\section*{Response of the jammed D$_2$O layer on Si(100)-2$\times$1}

\subsection*{Model and question}

Consider one side of a dimer row on Si(100)-2$\times$1. Each silicon atom on this side is a site with one dangling bond. The model for D$_2$O at low temperature rests on four premises:
\begin{itemize}
\item A molecule dissociates across two adjacent empty sites of the same side. OD terminates one site and D the other.
\item Every adjacent empty pair is filled at the same rate $k$, which is proportional to the molecular flux.
\item The fragments neither move nor desorb.
\item Reactions across a dimer, and reactions at a single site, are excluded.
\end{itemize}
An empty site is called isolated if it has no empty neighbour on its side of the row. Such a site can no longer react. When all empty sites are isolated, the row is jammed.

On a long, initially clean row, the jammed state has a filled fraction $1-e^{-2}$ and an isolated fraction $e^{-2}$. The question is how the isolated fraction responds when one condition is changed:
\begin{enumerate}
\item[(a)] the flux is doubled;
\item[(b)] the row is cut into segments of 10 sites with inert ends;
\item[(c)] a fraction $q=$ 0.1 of the sites is blocked at random, one by one, before exposure;
\item[(d)] the same fraction is filled beforehand by D$_2$O itself, under the same pair rule.
\end{enumerate}
All fractions are counted per site of the original row, including blocked sites.

\subsection*{The reference result}

Let $P_n$ be the probability that $n$ given consecutive sites are all empty, and let $u=\int k\,dt$ be the dimensionless exposure. A string of $n$ empty sites contains $n-1$ pairs. Two further pairs overlap its ends, and each of these needs one more empty site outside the string. Hence
\begin{equation}
\frac{dP_n}{du}=-(n-1)P_n-2P_{n+1},\qquad n\ge 1 .
\end{equation}
Suppose that each site is initially active with probability $p=1-q$, independently of the others. A blocked site does not count as empty, so $P_n(0)=p^n$. The trial form $P_n=p^n e^{-(n-1)u}\varphi(u)$ reduces all the equations to
\begin{equation}
\frac{d\varphi}{du}=-2p\,e^{-u}\varphi,\qquad \varphi(0)=1,
\end{equation}
and therefore
\begin{equation}
P_n(u)=p^n e^{-(n-1)u}\exp\!\left[-2p\left(1-e^{-u}\right)\right].
\end{equation}
This solution is unique among probabilities. The difference $D_n$ of two solutions satisfies $|D_n(u)|\le 2\int_0^u|D_{n+1}(v)|\,dv$ and $|D_n|\le1$. Repeating the bound $m$ times gives $|D_n|\le(2u)^m/m!$, which tends to zero as $m\to\infty$.

For a clean row $p=1$. As $u\to\infty$, $P_2\to0$, so no empty pair survives, while
\begin{equation}
P_1\to e^{-2},\qquad \theta_{\rm J}=1-e^{-2}.
\end{equation}
The filled fraction is 0.865 and the isolated fraction is 0.135.

\subsection*{(a) Doubled flux}

\textbf{Reasoning.} The flux multiplies the rates of all pairs by the same factor. It changes the pace of the filling, but not the probabilities of the different filling sequences. The jammed state must therefore stay the same. If the exposure is stopped early, after a fixed time, doubling the flux must raise the coverage. It must also raise the number of isolated sites: an isolated site cannot disappear, and remaining empty pairs can still produce new ones.

\textbf{Calculation.} With $s=1-e^{-u}$, the coverage of the clean row is $\theta=1-e^{-2s}$. An isolated site is an empty site whose two neighbours are both not empty. Inclusion and exclusion give its probability,
\begin{equation}
P_{\rm iso}=P_1-2P_2+P_3=s^2e^{-2s}.
\end{equation}
Its derivative with respect to $s$ is $2s(1-s)e^{-2s}$, which is positive for $0<s<1$. Take a time for which the original flux gives $u=$ 1. Doubling the flux doubles $u$. The coverage then rises from 0.718 to 0.823, and the isolated fraction rises from 0.113 to 0.133. For $u\to\infty$ both fluxes give $s=1$ and the same isolated fraction $e^{-2}$. The response at saturation is zero.

\subsection*{(b) Segments of finite length}

\textbf{Reasoning.} The factor $e^{-2}$ can be split between the two sides of a site. As long as a site is empty, the events to its left and to its right involve different pairs and are independent. By symmetry each side contributes a survival factor $e^{-1}$. A site at the end of a long row has a partner on one side and stays empty with probability $e^{-1}$, which is a gain of $e^{-1}-e^{-2}$ over an interior site.

The second site responds in the opposite direction. If it were empty in the jammed state, the end site would be empty too, since the end site can be filled together with the second site and in no other way. The two would then form an empty pair, which contradicts jamming. The second site is therefore filled, a loss of $e^{-2}$. The first two sites together contribute $e^{-1}-2e^{-2}$, or 0.0972, a positive number. This estimate predicts that ends increase the isolated fraction.

\textbf{Calculation.} Let $E_N$ be the mean number of isolated sites in a jammed segment of $N$ sites, with $E_0=0$ and $E_1=1$. The first molecule selects one of $N-1$ pairs with equal probability and leaves two independent segments of $j$ and $N-2-j$ sites. Thus
\begin{equation}
E_N=\frac{2}{N-1}\sum_{j=0}^{N-2}E_j,\qquad N\ge2 .
\end{equation}
The generating function $G(x)=\sum_N E_Nx^N$ obeys
\begin{equation}
xG'-G=\frac{2x^2}{1-x}\,G,\qquad
G(x)=\frac{x\,e^{-2x}}{(1-x)^2},
\end{equation}
where $E_1=1$ fixes the prefactor. Expansion in powers of $x$ gives
\begin{equation}
E_N=\sum_{k=0}^{N-1}(N-k)\frac{(-2)^k}{k!}.
\end{equation}
Extending the sum to infinity gives $(N+2)e^{-2}$, so
\begin{equation}
E_N=(N+2)e^{-2}+R_N,\qquad
R_N=\sum_{k=N+1}^{\infty}(k-N)\frac{(-2)^k}{k!}.
\end{equation}
For a long segment $R_N\to0$, and each of the two ends adds $e^{-2}$ isolated sites.

The sign holds for every $N\ge3$. The terms of $R_N$ then alternate and decrease in magnitude, so $R_N$ has the sign of its first term and is smaller in magnitude than that term, $2^{N+1}/(N+1)!$. For odd $N$ the remainder is positive. For even $N\ge4$ its magnitude is below $4/15$, which is less than $2e^{-2}$. In both cases $E_N>Ne^{-2}$. A segment of two sites responds the other way, because one molecule fills it completely and $E_2=0$.

For $N=10$ the isolated fraction is $E_{10}/10=$ 0.162, compared with 0.135 for the long row. Cutting the row raises it by a factor of 1.20.

\subsection*{(c) Sites blocked at random}

\textbf{Reasoning.} One might expect blocked sites to reduce the number of isolated dangling bonds, since fewer dangling bonds are present at the start. The ends decide otherwise. A single blocked site in a long row removes one site, which would have been isolated with probability $e^{-2}$. It also creates two ends, each of which adds $e^{-2}$. The balance per blocked site is
\begin{equation}
-e^{-2}+2e^{-2}=+e^{-2}.
\end{equation}
For small $q$ the isolated fraction should therefore rise by $q\,e^{-2}$. At $q=1$ no active site is left and the isolated fraction is zero, so the response must change sign at some larger $q$.

\textbf{Calculation.} The solution for $P_1$ with $u\to\infty$ gives the isolated fraction $f$ and the fraction $\theta_{\rm w}$ filled by fragments of D$_2$O:
\begin{equation}
f(p)=p\,e^{-2p},\qquad
\theta_{\rm w}(p)=p\left(1-e^{-2p}\right),\qquad p=1-q .
\end{equation}
The segment result confirms $f$. Runs of exactly $N$ active sites between two blocked ones occur with density $q^2p^N$ per site, and
\begin{equation}
\sum_{N=1}^{\infty}q^2p^NE_N=q^2G(p)=p\,e^{-2p}.
\end{equation}
The slope is
\begin{equation}
\frac{df}{dq}=(2p-1)e^{-2p},
\end{equation}
which equals $+e^{-2}$ at $q=0$, as the count of ends predicted.

For $q=$ 0.1 the isolated fraction rises from 0.135 to 0.149. The linear estimate is 0.149. The fraction filled by D$_2$O falls from 0.865 to 0.751, a loss of 1.13 filled sites per blocked site. This loss exceeds one because a blocked site also deprives its neighbours of a partner.

The isolated fraction has its maximum at $q=1/2$, where it is $e^{-1}/2=$ 0.184. Beyond that point it falls, and it returns to the clean-row value at $q=$ 0.797. Random blocking thus increases the number of isolated dangling bonds for all $q$ between zero and this value, and decreases it above.

The plot below shows the isolated fraction at jamming against $q$ for a long row with randomly blocked sites, together with the linear estimate and the clean-row value. The full result follows the linear estimate at small $q$, then bends below it, passes through its maximum and crosses the clean-row level on its way to zero at $q=1$.

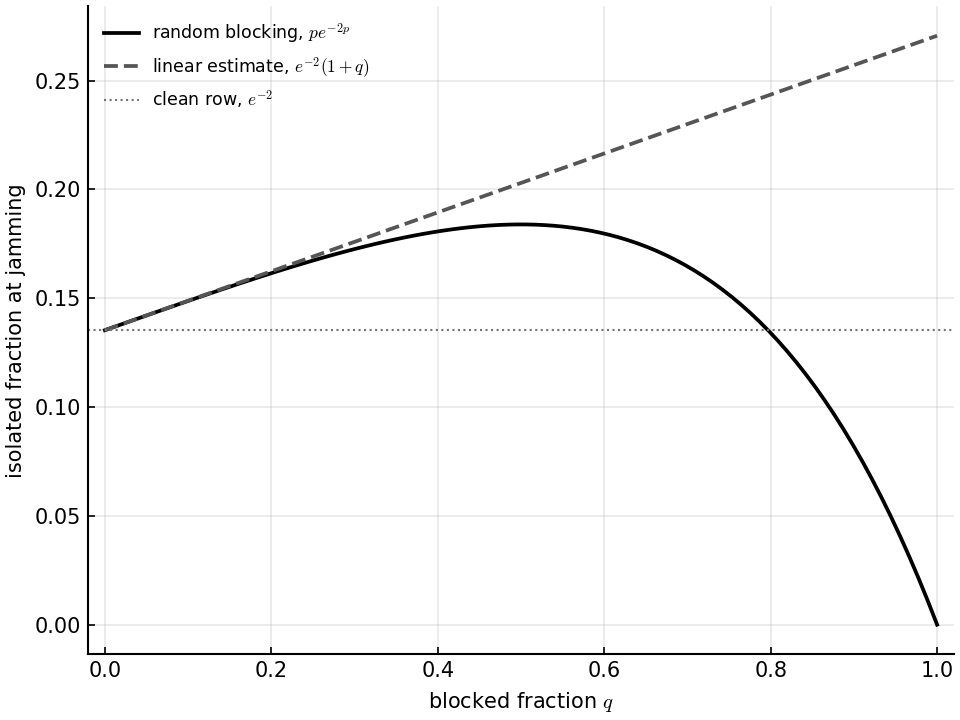

\subsection*{(d) Sites filled beforehand by D$_2$O}

\textbf{Reasoning.} The first dose follows the same rule as the second. Together they form one filling process with a pause, and a pause does not alter the sequence of events. The final isolated fraction must stay at $e^{-2}$, although as many sites are occupied at the start as in (c).

\textbf{Calculation.} Let the first dose end at exposure $u_0$, and write $z=e^{-u_0}$. The coverage $q=1-e^{-2(1-z)}$ gives
\begin{equation}
z=1+\tfrac12\ln(1-q).
\end{equation}
The second dose starts from $P_n=(1-q)z^{n-1}$. With $v$ as its own exposure, the form $P_n=(1-q)z^{n-1}e^{-(n-1)v}\psi(v)$ leads to $d\psi/dv=-2z\,e^{-v}\psi$ with $\psi(0)=1$, so that $\psi\to e^{-2z}$ and
\begin{equation}
P_1\to(1-q)e^{-2z}=e^{-2(1-z)}e^{-2z}=e^{-2}.
\end{equation}
For $q=$ 0.1 one finds $z=$ 0.947 and a final isolated fraction of 0.135. The difference between (c) and (d) lies in the arrangement of the occupied sites, since their initial number is the same.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
\hline
Condition & Isolated fraction at jamming & Response \\
\hline
Long clean row & 0.135 & reference \\
(a) Flux doubled & 0.135 & none \\
(b) Segments of 10 sites & 0.162 & increase \\
(c) Fraction 0.1 blocked singly & 0.149 & increase \\
(d) Fraction 0.1 filled in pairs & 0.135 & none \\
\hline
\end{tabular}
\end{center}

A change that rescales all pair rates together, or that interrupts the filling, leaves the jammed state as it was. A change that introduces ends acts through the number of ends: in the limit of long segments, each end adds $e^{-2}$ isolated dangling bonds.